Dear colleague,

Here is a worked problem on the residual resistivity of your Cu-Au wires, quenched from the disordered phase. It treats a model alloy, so its numerical results belong to the model.

## Problem

Let $x$ be the atomic fraction of Au in Cu$_{1-x}$Au$_x$. The quench is assumed to leave each site of an fcc lattice occupied independently, by Au with probability $x$ and by Cu with probability $1-x$. Phonon scattering is absent, and the wires are treated as bulk metal. The model has these assumed properties, the same at every $x$:

- cubic lattice parameter $a$ = 0.39 nm, with four atoms per cubic cell;
- one conduction electron per atom, in plane-wave states with the free-electron mass $m$;
- a difference between the screened potential energies of an electron at an Au and at a Cu atom of the form
$$\Delta u(r)=u_{\rm Au}(r)-u_{\rm Cu}(r)=\frac{W V_a}{\pi^{3/2}b^3}\,e^{-r^2/b^2},$$
with $W$ = 1 eV, $b$ = 0.1 nm and $V_a$ the volume per atom.

Scattering is weak: rates are taken to lowest order in $\Delta u$, and spin is conserved.

1. Derive the residual resistivity $\rho_{\rm res}(x)$.
2. Evaluate it, with the transport time and mean free path, at $x$ = 0.1, 0.25 and 0.5.
3. A further wire of unknown composition has cross-section 0.1 mm² and voltage probes 10 cm apart. A current of 0.1 A gives an invented reading of 1.5 mV. Which compositions fit?

## Solution

### The disorder that scatters

Let $c_i=1$ if site $i$ holds Au and $c_i=0$ if it holds Cu. The potential energy splits into two parts:
$$U(\mathbf r)=\sum_i\left[(1-x)u_{\rm Cu}+x\,u_{\rm Au}\right](\mathbf r-\mathbf R_i)+\sum_i(c_i-x)\,\Delta u(\mathbf r-\mathbf R_i).$$

The first sum is periodic. By Bloch's theorem its eigenstates are stationary states of definite crystal momentum, so it causes no resistance. The premise of an unchanged band structure replaces these states by the same plane waves at every $x$. The second sum scatters them.

Since $c_i$ has mean $x$,
$$\langle(c_i-x)^2\rangle=x(1-x)^2+(1-x)x^2=x(1-x).$$
For two different sites, independence makes the average of $(c_i-x)(c_j-x)$ zero.

Take $N$ atoms in the volume $NV_a$, and let $\mathbf q=\mathbf k'-\mathbf k$. With the convention $\Delta u(q)=\int\Delta u(r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r$, the mean squared matrix element is
$$\langle|U_{\mathbf k'\mathbf k}|^2\rangle=\frac{x(1-x)}{N V_a^2}\,|\Delta u(q)|^2 .$$
The composition enters through $x(1-x)$, and the chemistry through the squared difference of the atomic potentials.

### From scattering to resistivity

Let $e>0$, so that the electron charge is $-e$. In a field $\mathbf E$ the occupation departs from equilibrium by $g_{\mathbf k}=\mathbf G\cdot\mathbf k$, where $\mathbf G$ depends on energy alone. For elastic, symmetric rates $P_{\mathbf k'\mathbf k}$ the Pauli factors cancel, and the collision term is $\sum_{\mathbf k'}P_{\mathbf k'\mathbf k}(g_{\mathbf k'}-g_{\mathbf k})$.

The rates depend on the angle $\theta$ between $\mathbf k$ and $\mathbf k'$. Averaging $\mathbf k'$ around the direction of $\mathbf k$ gives $\mathbf k\cos\theta$. The collision term is therefore $-g_{\mathbf k}/\tau$, with
$$\frac1\tau=\sum_{\mathbf k'}P_{\mathbf k'\mathbf k}(1-\cos\theta).$$

Balancing this against the drift at rate $\dot{\mathbf k}=-e\mathbf E/\hbar$ shifts the Fermi sphere by $-e\mathbf E\tau/\hbar$. The current density is then $ne^2\tau\mathbf E/m$, so $\rho=m/(ne^2\tau)$, with $n=1/V_a$.

Fermi's golden rule supplies $P$. The density of states per spin and volume at the Fermi level is $D=mk_F/(2\pi^2\hbar^2)$, with $k_F=(3\pi^2n)^{1/3}$. Hence
$$\frac1\tau=\frac{2\pi}{\hbar}\,\frac{D}{V_a}\,x(1-x)\,\frac12\int_0^\pi|\Delta u(q)|^2(1-\cos\theta)\sin\theta\,d\theta,\qquad q=2k_F\sin\frac\theta2 .$$

The Gaussian has the transform $\Delta u(q)=WV_a\,e^{-q^2b^2/4}$. Put $t=\sin^2(\theta/2)$ and $s=2k_F^2b^2$. The angular factor, including the $\tfrac12$, becomes $W^2V_a^2F$, where
$$F=\int_0^1 2t\,e^{-st}\,dt=\frac{2}{s^2}\left[1-(1+s)e^{-s}\right].$$

Inserting $D$ and $n$ gives Nordheim's rule:
$$\boxed{\rho_{\rm res}=C\,x(1-x),\qquad C=\frac{m^2k_FV_a^2W^2F}{\pi\hbar^3e^2}}$$

The premises make $C$ independent of $x$. Its unit is kg² m⁵ J² / (J³ s³ C²) = kg m³ / (s C²), where C in the units is the coulomb. This equals Ω m.

### Numbers for the model

The volume per atom is $V_a=a^3/4$ = 0.0148 nm³. It gives $k_F$ = 12.6 nm⁻¹, a Fermi energy $E_F=\hbar^2k_F^2/(2m)$ = 6.04 eV and a Fermi speed $v_F=\hbar k_F/m$ = 1.46 × 10⁶ m/s.

The range of the potential gives $s$ = 3.17 and $F$ = 0.164. Without the factor $F$, the expression for $C$ equals 62.4 µΩ cm. Multiplication by $F$ yields

$C$ = 10.2 µΩ cm.

The time follows from $\tau=m/(ne^2\rho_{\rm res})$, and the mean free path is $\ell=v_F\tau$:

| $x$ | $\rho_{\rm res}$ (µΩ cm) | $\tau$ (fs) | $\ell$ (nm) |
|---|---|---|---|
| 0.1 | 0.921 | 57.1 | 83.3 |
| 0.25 | 1.92 | 27.4 | 40.0 |
| 0.5 | 2.56 | 20.6 | 30.0 |

The derivative $C(1-2x)$ vanishes at $x=1/2$, where the resistivity has its maximum $C/4$. The level width $\hbar/\tau_0$ follows from the total scattering rate $1/\tau_0=\sum_{\mathbf k'}P_{\mathbf k'\mathbf k}$, which lacks the weight $1-\cos\theta=2t$. In the rate, $F$ is therefore replaced by
$$F_0=\int_0^1e^{-st}\,dt=\frac{1-e^{-s}}{s},\qquad \frac1{\tau_0}=\frac{F_0}{F}\,\frac1\tau .$$
With $F_0$ = 0.302, the level width at $x=1/2$ is 0.00975 of $E_F$, which is below one hundredth.

### Your unknown wire

With cross-section $S$, probe distance $L$, voltage $V$ and current $I$, the reading gives
$$\rho=\frac{V}{I}\,\frac{S}{L},$$
which is 1.50 µΩ cm. This lies below $C/4$, so Nordheim's rule has two solutions:
$$x=\frac12\left[1\mp\sqrt{1-\frac{4\rho}{C}}\right].$$

They are $x$ = 0.178 and $x$ = 0.822. Exchanging the fractions of Cu and Au leaves $x(1-x)$ unchanged, so the voltage cannot tell these two compositions apart. If you know which metal is in the majority, the choice is settled: the smaller $x$ belongs to the Cu-rich wire, the larger to the Au-rich one.

The resistivity curve crosses the level of your reading twice, once on each side of its maximum at $x=1/2$. Plotted is $\rho_{\rm res}(x)$ for the model alloy, with $a$ = 0.39 nm, $W$ = 1 eV and $b$ = 0.1 nm held fixed; the vertical lines mark the two compositions that fit.

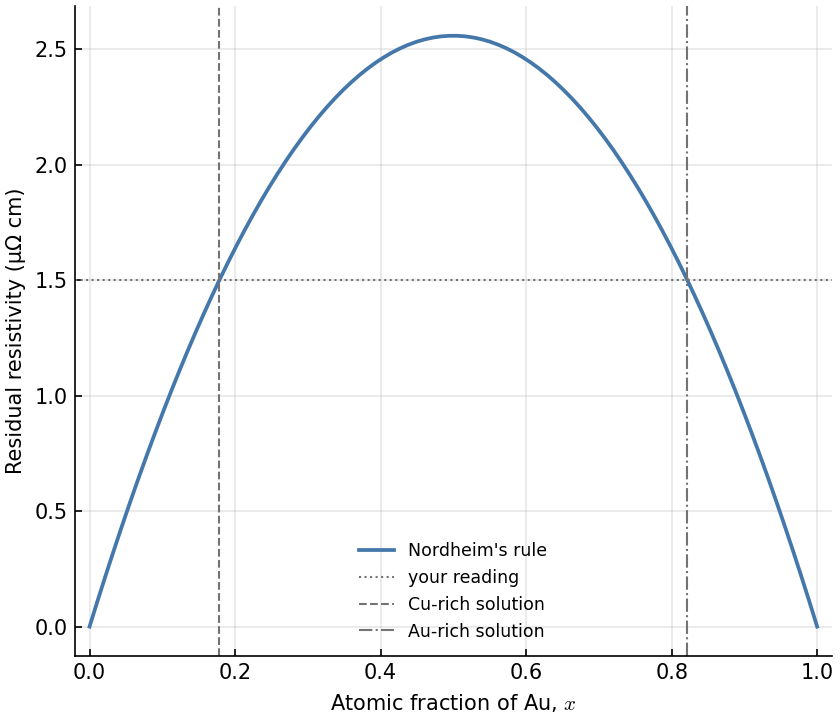

